\section{Residual aberration of a Rowland-circle echelle grating: limits and scaling}

\subsection{The path error}

Light of vacuum wavelength $\lambda$ propagates as a scalar wave in a uniform, lossless slab of effective index $n$, with wavenumber $k=2\pi n/\lambda$. The grating is an arc of radius $R$ with its pole at the origin and its centre of curvature at $(R,0)$. A facet at projected coordinate $w$ lies at $(x,w)$, where $x=R-\sqrt{R^2-w^2}$, and the facets have equal projected spacing, $w_j=jd$. The input and output ports are seen from the pole at angles $a$ and $b$ to the normal, both counted positive toward positive $w$ and smaller than $\pi/2$ in magnitude. On the Rowland circle, a port at angle $\theta$ has the position $R\cos\theta\,(\cos\theta,\sin\theta)$.

Since $x^2+w^2=2Rx$, the distance $L_\theta$ from port to facet obeys
\begin{equation}
L_\theta^2=q_\theta^2+x^2\sin^2\theta,\qquad q_\theta=R\cos\theta-w\sin\theta .
\label{eq:ech-distance}
\end{equation}
We take $q_\theta>0$ across the aperture. The sum $q_a+q_b$ is linear in $w$, and its phase advances by whole cycles from facet to facet when the grating equation of order $m$ holds:
\begin{equation}
nd\,(\sin a+\sin b)=m\lambda .
\label{eq:ech-grating}
\end{equation}
The remaining geometric path error is $\Delta=L_a+L_b-q_a-q_b$, and the phase error is $k\Delta$. With $u=w/R$ we have $x^2=\tfrac14R^2u^4[1+u^2/2+O(u^4)]$ and $L_\theta-q_\theta=x^2\sin^2\theta/(2q_\theta)+O(Ru^8)$. For $|u|\ll1$ and $|u\tan\theta|\ll1$, therefore,
\begin{equation}
\Delta=\frac{R}{8}\left[S_4u^4+S_5u^5+S_6u^6+O(u^7)\right],
\label{eq:ech-series}
\end{equation}
where, with sums over $\theta=a,b$,
\begin{equation}
S_4=\sum\sin\theta\tan\theta,\quad
S_5=\sum\sin\theta\tan^2\theta,\quad
S_6=\sum\sin\theta\tan\theta\left(\tan^2\theta+\tfrac12\right).
\end{equation}
Defocus ($w^2$) and coma ($w^3$) are absent, and the leading error is
\begin{equation}
\Delta\simeq\frac{w^4}{8R^3}\left(\sin a\tan a+\sin b\tan b\right).
\label{eq:ech-quartic}
\end{equation}

\subsection{Small and grazing angles}

Each port contributes a non-negative amount to $S_4$, so the quartic term cannot vanish in a nonzero order. With $s=\sin\theta$ the contribution is $s^2/\sqrt{1-s^2}$, whose second derivative $(2+s^2)/(1-s^2)^{5/2}$ is positive. At fixed $\sin a+\sin b$, the Littrow mount $a=b$ thus minimises $S_4$. Its limits are
\begin{equation}
S_4=2a^2\left[1+\frac{a^2}{6}+O(a^4)\right],\qquad
S_4=\frac{2}{\epsilon}\left[1-\frac{5\epsilon^2}{6}+O(\epsilon^4)\right],
\end{equation}
for small $a$ and small $\epsilon=\pi/2-a$, respectively. In this mount the ratio of the quintic to the quartic term is $u\tan a$. The two become comparable at $|w|\sim R\cot a$, so toward grazing incidence the range of Eq.~\eqref{eq:ech-quartic} shrinks as $R\epsilon$.

\subsection{Dimensional analysis}

Let both ports carry the Gaussian field $\exp(-\xi^2/\rho^2)$, with $\xi$ the transverse coordinate, and let both point at the pole. In the far field, $R\cos\theta\gg k\rho^2$, the amplitude at angle $\psi$ from the axis is $\exp(-k^2\rho^2\psi^2/4)$. To first order a facet is seen at $\psi=w\cos\theta/(R\cos\theta)=u$ from either port. The product of the two amplitudes gives the facet weight
\begin{equation}
e^{-t^2/2},\qquad t=\frac{w}{\sigma},\qquad \sigma=\eta R,\qquad \eta=\frac{1}{k\rho}.
\end{equation}
We adopt this weight, with $\eta\ll1$ and $\eta|\tan\theta|\ll1$, for equally efficient point facets on a grating much wider than $\sigma$. We also take $d\ll\sigma$ and a small change of $k\Delta$ between illuminated neighbours, so that the facet sum becomes an integral. The transmission at the wavelength of Eq.~\eqref{eq:ech-grating}, relative to that without path error, is then $T=|\langle e^{ik\Delta}\rangle|^2$, where the brackets average over the normalised weight.

The spacing $d$ has dropped out, and the lengths $R$, $\rho$ and $1/k$ leave two dimensionless groups, $kR$ and $\eta$. At quartic order these merge with the angles into a single parameter:
\begin{equation}
k\Delta=\gamma t^4,\qquad
\gamma=\frac{kRS_4\eta^4}{8}=\frac{RS_4}{8k^3\rho^4}=\left(\frac{\sigma}{w_c}\right)^4 .
\label{eq:ech-gamma}
\end{equation}
Here $w_c=(8R^3/kS_4)^{1/4}$ is the coordinate at which the phase error reaches one radian.

The standard integral $\langle e^{-gt^4}\rangle=\sqrt{2z/\pi}\,e^zK_{1/4}(z)$, with $z=1/(32g)$, continued to $g=-i\gamma$, expresses $T$ through Bessel functions:
\begin{equation}
T=\frac{\pi y}{2}\left[J_{1/4}^2(y)+Y_{1/4}^2(y)\right],\qquad y=\frac{1}{32\gamma}.
\label{eq:ech-T}
\end{equation}
By Nicholson's integral, $y(J_\nu^2+Y_\nu^2)$ increases with $y$ for $|\nu|<1/2$, so $T$ falls monotonically with $\gamma$.

\subsection{Weak aberration}

For $\gamma\ll1$ we expand the exponential and use the moments $\mu_l=\langle t^{4l}\rangle=(4l-1)!!$ to obtain
\begin{equation}
T=1-c_2\gamma^2+c_4\gamma^4+O(\gamma^6),
\label{eq:ech-small}
\end{equation}
with $c_2=\mu_2-\mu_1^2=96$ and $c_4=\mu_4/12+\mu_2^2/4-\mu_1\mu_3/3=161280$. The series is asymptotic, because $\mu_l/l!$ grows factorially. Its correction equals its leading loss term at $\gamma=\sqrt{c_2/c_4}=0.0244$.

The leading loss is the variance of the phase. Keeping the quintic and sextic terms of Eq.~\eqref{eq:ech-series} at fixed Gaussian weight adds contributions from $\langle t^{10}\rangle$ and $2(\langle t^{10}\rangle-\langle t^4\rangle\langle t^6\rangle)$. To order $\gamma^2\eta^2$,
\begin{equation}
1-T\simeq96\gamma^2\left(1+C\eta^2\right),\qquad
C=\frac{315}{32}\left(\frac{S_5}{S_4}\right)^2+\frac{75}{4}\,\frac{S_6}{S_4}.
\label{eq:ech-aperture}
\end{equation}
In this regime the description by $\gamma$ alone requires $\eta\ll C^{-1/2}$.

Refocusing removes part of the variance. A port at distance $r$ contributes the quadratic path $\tfrac12w^2(\cos^2\theta/r-\cos\theta/R)$. Moving the output away from the pole by a small distance $\delta$ therefore adds the phase $-\kappa\gamma t^2$, with $\kappa\gamma=k\eta^2\delta/2$. At fixed weight the variance becomes $(96-24\kappa+2\kappa^2)\gamma^2$. Its minimum, $24\gamma^2$, lies at $\kappa=6$, so the shift
\begin{equation}
\delta=\tfrac32RS_4\eta^2
\label{eq:ech-shift}
\end{equation}
divides the leading loss by four.

\subsection{Strong aberration and the crossover}

For $\gamma\gg1$, with the ports on the Rowland circle and the phase still quartic, we expand the Gaussian instead. Integrating term by term along the ray $\arg t=\pi/8$ gives
\begin{equation}
\langle e^{i\gamma t^4}\rangle=\frac{1}{2\sqrt{2\pi}}\sum_{l=0}^{\infty}\frac{(-1/2)^l}{l!}\,
\Gamma\!\left(\frac{2l+1}{4}\right)\frac{e^{i\pi(2l+1)/8}}{\gamma^{(2l+1)/4}} .
\end{equation}
The first two terms yield
\begin{equation}
T=\frac{\Gamma(1/4)^2}{8\pi\sqrt\gamma}\left[1-\frac{\Gamma(3/4)}{\sqrt2\,\Gamma(1/4)}\,\frac{1}{\sqrt\gamma}+O(\gamma^{-1})\right].
\label{eq:ech-large}
\end{equation}
Thus $T\propto(w_c/\sigma)^2$: the coherent width is set by $w_c\propto R^{3/4}$, while the illuminated width grows as $R$. The leading term meets the weak-aberration limit $T=1$ at $\gamma=0.274$. Within this crossover, Eq.~\eqref{eq:ech-T} gives a loss of 1~dB at $\gamma_1=0.115$ and half transmission at $\gamma=0.593$.

\subsection{Scaling with channel spacing}

Take $m>0$, and let $n_g=n-\lambda\,dn/d\lambda$ be the slab group index. Differentiating Eq.~\eqref{eq:ech-grating} at fixed $a$ gives $\cos b\,db/d\lambda=n_g(\sin a+\sin b)/(n\lambda)$. Channels a small interval $\delta\lambda$ apart are focused at a pitch $p=R\cos b\,(db/d\lambda)\,\delta\lambda$, measured across the beam. Hence
\begin{equation}
R=\frac{n}{n_g}\frac{\lambda}{\delta\lambda}\frac{p}{\sin a+\sin b},\qquad
\gamma=\frac{n}{n_g}\frac{\lambda}{\delta\lambda}\frac{p}{\rho}\,\frac{1}{8(k\rho)^3}\,\frac{S_4}{\sin a+\sin b}.
\label{eq:ech-design}
\end{equation}
At given angles neither quantity depends on $m$. With the ports fixed, $1-T\propto\delta\lambda^{-2}$ for weak aberration and $T\propto\delta\lambda^{1/2}$ for strong aberration.

Holding instead the loss, the angles and $p/\rho$ fixed requires $\rho\propto\delta\lambda^{-1/3}$, so that $R\propto\delta\lambda^{-4/3}$. In the Littrow mount the last factor of $\gamma$ is $\tan a$, and at fixed loss, $\delta\lambda$ and $p/\rho$ the radius varies as $(\sin^2a\cos a)^{-1/3}$. As long as the aperture conditions hold, it grows as $a^{-2/3}$ at small angles and as $\epsilon^{-1/3}$ near grazing. It is least at $\tan a=\sqrt2$, or $a=54.7^\circ$.

\subsection{A silicon nitride slab at 850 nm}

We model the nitride slab at $\lambda=850$~nm by the assumed indices $n=1.8$ and $n_g=2.0$. The assumed geometry is $a=35^\circ$, $b=25^\circ$, $\rho=1~\mu$m and $p=4~\mu$m; all results below belong to this model. It has $S_4=0.599$ and $\eta=0.0752$, against $C^{-1/2}=0.220$, and the relative correction in Eq.~\eqref{eq:ech-aperture} is $C\eta^2=0.12$.

The table compares Eq.~\eqref{eq:ech-T} with $T_{\rm full}$, the Gaussian average computed from the unexpanded distances of Eq.~\eqref{eq:ech-distance} over $|w|\le5\sigma$.
\begin{center}
\begin{tabular}{ccccc}
\hline
$\delta\lambda$ (nm) & $R$ (mm) & $\gamma$ & $T$ & $T_{\rm full}$\\
\hline
10 & 0.307 & 0.00976 & 0.992 & 0.991\\
2 & 1.54 & 0.0488 & 0.910 & 0.908\\
0.2 & 15.4 & 0.488 & 0.535 & 0.534\\
\hline
\end{tabular}
\end{center}
The two transmissions differ by less than $1/100$ in each row. For the first row Eq.~\eqref{eq:ech-small} gives $T=0.992$, and the refocusing shift of Eq.~\eqref{eq:ech-shift} is $1.56~\mu$m. For the last row the two terms of Eq.~\eqref{eq:ech-large} give $T=0.493$.

The transmission $T$ of Eq.~\eqref{eq:ech-T} is plotted against $\gamma$ on logarithmic axes, together with its limit $T=1$ and the leading term of Eq.~\eqref{eq:ech-large}, which meet at $\gamma=0.274$. It stays below both limits and approaches the $\gamma^{-1/2}$ law only slowly. The three values of $T_{\rm full}$ for the nitride slab, all at $\eta=0.0752$, follow the curve on both sides of $\gamma_1=0.115$.

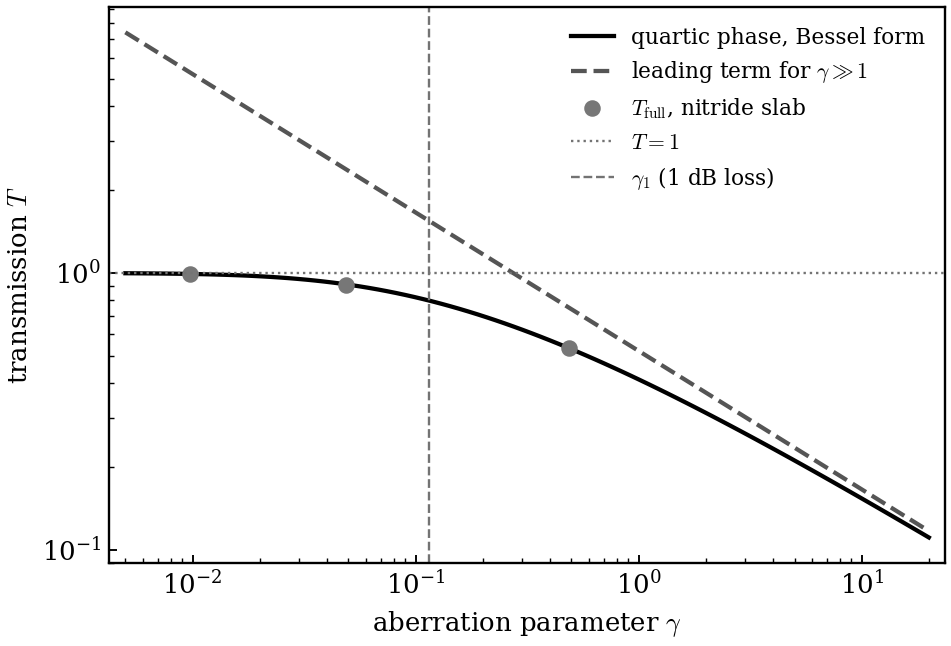

The 1~dB crossover lies at $\delta\lambda=0.846$~nm, where $R=3.63$~mm. Keeping that loss at $\delta\lambda=0.2$~nm with the same $p/\rho$ requires ports of field radius $\rho=1.62~\mu$m and a grating of radius $R=24.8$~mm.